# Matano–Kirkaldy determination of a ternary diffusion matrix and its conditioning

## Conventions

A single-phase Cu–Ni–Sn solid solution serves as a model contact metal. Index 1 stands for Ni and 2 for Sn; Cu is the dependent component. The symbol $c_i$ is an atom fraction, and $J_i$ is the flux divided by the total number density, so that $J_i$ has the unit of a velocity. With $D_{ij}$ a function of composition,

$$J_i=-\sum_{j=1}^{2}D_{ij}\,\frac{\partial c_j}{\partial x},\qquad \frac{\partial c_i}{\partial t}=-\frac{\partial J_i}{\partial x}.$$

The premises are:

- The anneal is isothermal, and the total number density is constant.
- Fluxes refer to the frame of the unreacted ends.
- Each couple starts as a step at $x_0$, and its ends remain at their initial compositions.
- The solution for this initial state is unique.

Composition paths are drawn in the plane $(c_1,c_2)$ with equal scales on both axes.

## Statement

**Fluxes.** After time $t$, each couple gives

$$J_i(x)=\frac{A_i(x)}{2t},\qquad A_i(x)=\int_{-\infty}^{x}(x'-x_0)\,\frac{\partial c_i}{\partial x'}\,dx' .$$

The plane $x_0$ satisfies $A_i(\infty)=0$ for both components.

**Coefficients.** Let two paths cross at one composition. There the first couple has the gradient $\mathbf p=(p_1,p_2)$ and the areas $A_i=a_i$; the second has $\mathbf q=(q_1,q_2)$ and $A_i=b_i$. Both are annealed for the time $t$. If $\Delta=p_1q_2-p_2q_1\neq0$, then

$$D_{i1}=\frac{p_2b_i-q_2a_i}{2t\,\Delta},\qquad D_{i2}=\frac{q_1a_i-p_1b_i}{2t\,\Delta}.$$

**Errors.** Let all slopes have standard uncertainty $\sigma_g$ and all areas $\sigma_A$, with independent errors and $t$ free of error. To first order,

$$\sigma^2(D_{i1})=\frac{s_i^2\,(p_2^2+q_2^2)}{\Delta^2},\qquad \sigma^2(D_{i2})=\frac{s_i^2\,(p_1^2+q_1^2)}{\Delta^2},$$

$$s_i^2=\frac{\sigma_A^2}{4t^2}+(D_{i1}^2+D_{i2}^2)\,\sigma_g^2 .$$

With $\theta$ the crossing angle, the combined error of a row is

$$\sqrt{\sigma^2(D_{i1})+\sigma^2(D_{i2})}=\frac{s_i}{\sin\theta}\sqrt{\frac1{|\mathbf p|^2}+\frac1{|\mathbf q|^2}} .$$

**Extremum.** Where $c_2$ has an extremum in the first couple and $p_1\neq0$, that couple alone gives $D_{i1}=-a_i/(2tp_1)$ for $i=1,2$. Exchanging the indices 1 and 2 gives the rule for an extremum of $c_1$.

**More components.** An $n$-component system needs at least $n-1$ paths through one composition. Exactly $n-1$ suffice if their gradients there are linearly independent.

## Proof

**Fluxes.** The diffusion equations and the initial step are unchanged when $x-x_0$ is multiplied by $k$ and $t$ by $k^2$. By uniqueness, $c_i$ depends on $(x-x_0)/\sqrt t$ alone, and the chain rule gives

$$\frac{\partial c_i}{\partial t}=-\frac{x-x_0}{2t}\,\frac{\partial c_i}{\partial x},\qquad\text{so}\qquad \frac{\partial J_i}{\partial x}=\frac{x-x_0}{2t}\,\frac{\partial c_i}{\partial x}.$$

The flux vanishes at the left end, and integration from there gives $J_i=A_i/(2t)$. It vanishes at the right end too, hence $A_i(\infty)=0$.

**Coefficients.** At the crossing both couples share the same $D_{ij}$, so

$$p_1D_{i1}+p_2D_{i2}=-\frac{a_i}{2t},\qquad q_1D_{i1}+q_2D_{i2}=-\frac{b_i}{2t}.$$

Cramer's rule gives the stated formulas. Setting $p_2=0$ in the first equation gives the extremum rule. For $n$ components, each row has $n-1$ unknowns and each couple adds one linear equation to it, which gives the required number of paths.

**Errors.** Small data errors change the two equations by

$$\sum_j p_j\,\delta D_{ij}=-r,\quad r=\frac{\delta a_i}{2t}+\sum_jD_{ij}\,\delta p_j;\qquad \sum_j q_j\,\delta D_{ij}=-r',\quad r'=\frac{\delta b_i}{2t}+\sum_jD_{ij}\,\delta q_j .$$

Hence

$$\delta D_{i1}=\frac{p_2r'-q_2r}{\Delta},\qquad \delta D_{i2}=\frac{q_1r-p_1r'}{\Delta}.$$

The quantities $r$ and $r'$ are independent, and each has variance $s_i^2$. This gives the two variances. A path's tangent is parallel to its gradient, so $|\Delta|=|\mathbf p||\mathbf q|\sin\theta$, and adding the variances gives the law in $1/\sin\theta$.

A single coefficient can escape this growth. For $p_2=0$ the first variance reduces to $s_i^2/p_1^2$, which does not contain $\theta$.

## Inverse problem

Two couples are annealed for 360000 s. Their paths cross at $c_1=$ 0.08 and $c_2=$ 0.03. The readings below are made for this exercise and rounded to multiples of their standard uncertainties, which are $\sigma_g=$ 0.01 mm⁻¹ and $\sigma_A=$ 10 nm. Find the four coefficients at the crossing, with their uncertainties.

| Reading at the crossing | First couple | Second couple |
|---|---|---|
| Ni slope (mm⁻¹) | 1.83 | 0.82 |
| Sn slope (mm⁻¹) | −0.17 | 0.26 |
| Ni area (nm) | −1250 | −770 |
| Sn area (nm) | 90 | −920 |

### Solution

The determinant is $\Delta=$ 0.615 mm⁻², and the crossing angle is $\theta=$ 22.9°. The formulas for $D_{ij}$ and their variances give:

| Coefficient | Value (m²/s) | Standard uncertainty (m²/s) | Relative uncertainty (%) |
|---|---|---|---|
| $D_{11}$ (Ni flux, Ni gradient) | 1.03 × 10⁻¹⁵ | 9.77 × 10⁻¹⁸ | 0.949 |
| $D_{12}$ (Ni flux, Sn gradient) | 8.67 × 10⁻¹⁶ | 6.30 × 10⁻¹⁷ | 7.27 |
| $D_{21}$ (Sn flux, Ni gradient) | 3.00 × 10⁻¹⁶ | 2.13 × 10⁻¹⁷ | 7.09 |
| $D_{22}$ (Sn flux, Sn gradient) | 3.97 × 10⁻¹⁵ | 1.37 × 10⁻¹⁶ | 3.46 |

Both cross coefficients exceed ten times their standard uncertainties, so these data resolve the coupling between Ni and Sn.

### Where the errors come from

**Direction of the paths.** In either row, the absolute uncertainty of the Sn-gradient coefficient exceeds that of the Ni-gradient coefficient by the factor

$$\frac{\sigma(D_{i2})}{\sigma(D_{i1})}=\sqrt{\frac{p_1^2+q_1^2}{p_2^2+q_2^2}},$$

which is 6.46 here. Both gradients point mainly along the Ni axis, so the data constrain the response to a Ni gradient more tightly.

**Crossing angle.** The combined errors are 6.38 × 10⁻¹⁷ m²/s for the Ni row and 1.39 × 10⁻¹⁶ m²/s for the Sn row. Halving $\theta$ at fixed $|\mathbf p|$, $|\mathbf q|$ and $s_i$ would multiply both by $\sin\theta/\sin(\theta/2)=2\cos(\theta/2)=$ 1.96.

The combined error of the Sn row is compared with that of the Ni row as the crossing angle varies, with $|\mathbf p|$, $|\mathbf q|$ and $s_i$ held at their values for these couples; the errors are in nm²/s, where $1\ \mathrm{nm^2/s}=10^{-18}\ \mathrm{m^2/s}$. The Sn error is larger by the factor 2.18 at every angle, and both errors rise steeply as the paths become parallel. From the marked angle of these couples to a right angle, the Sn error falls from 139 to 54.1 nm²/s.

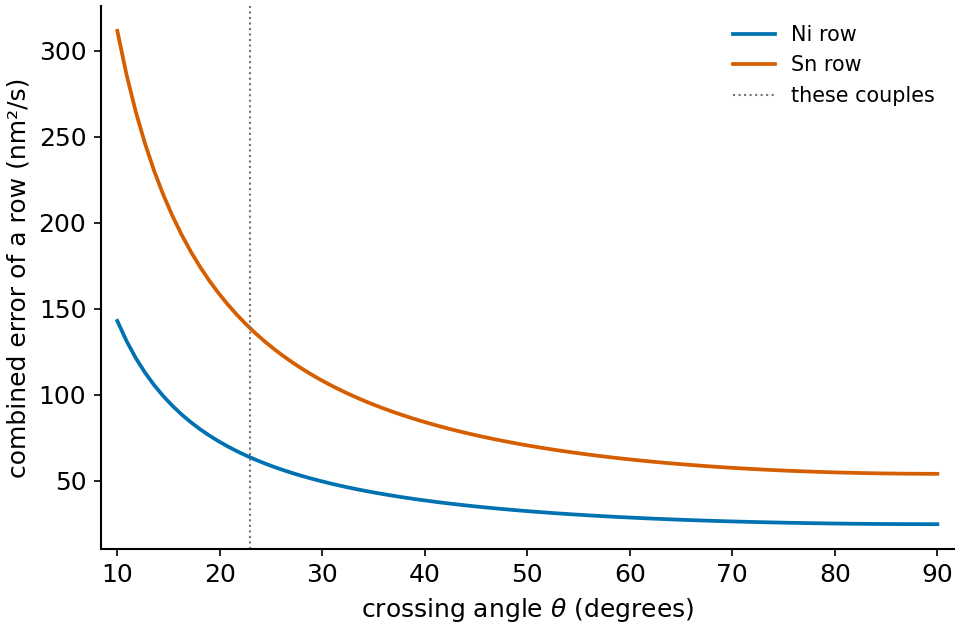

**Slopes against areas.** Slope errors supply the fraction $(D_{i1}^2+D_{i2}^2)\sigma_g^2/s_i^2$ of the variance. It is 0.484 in the Ni row and 0.891 in the Sn row. For the Sn row, halving $\sigma_g$ therefore reduces the errors more than halving $\sigma_A$.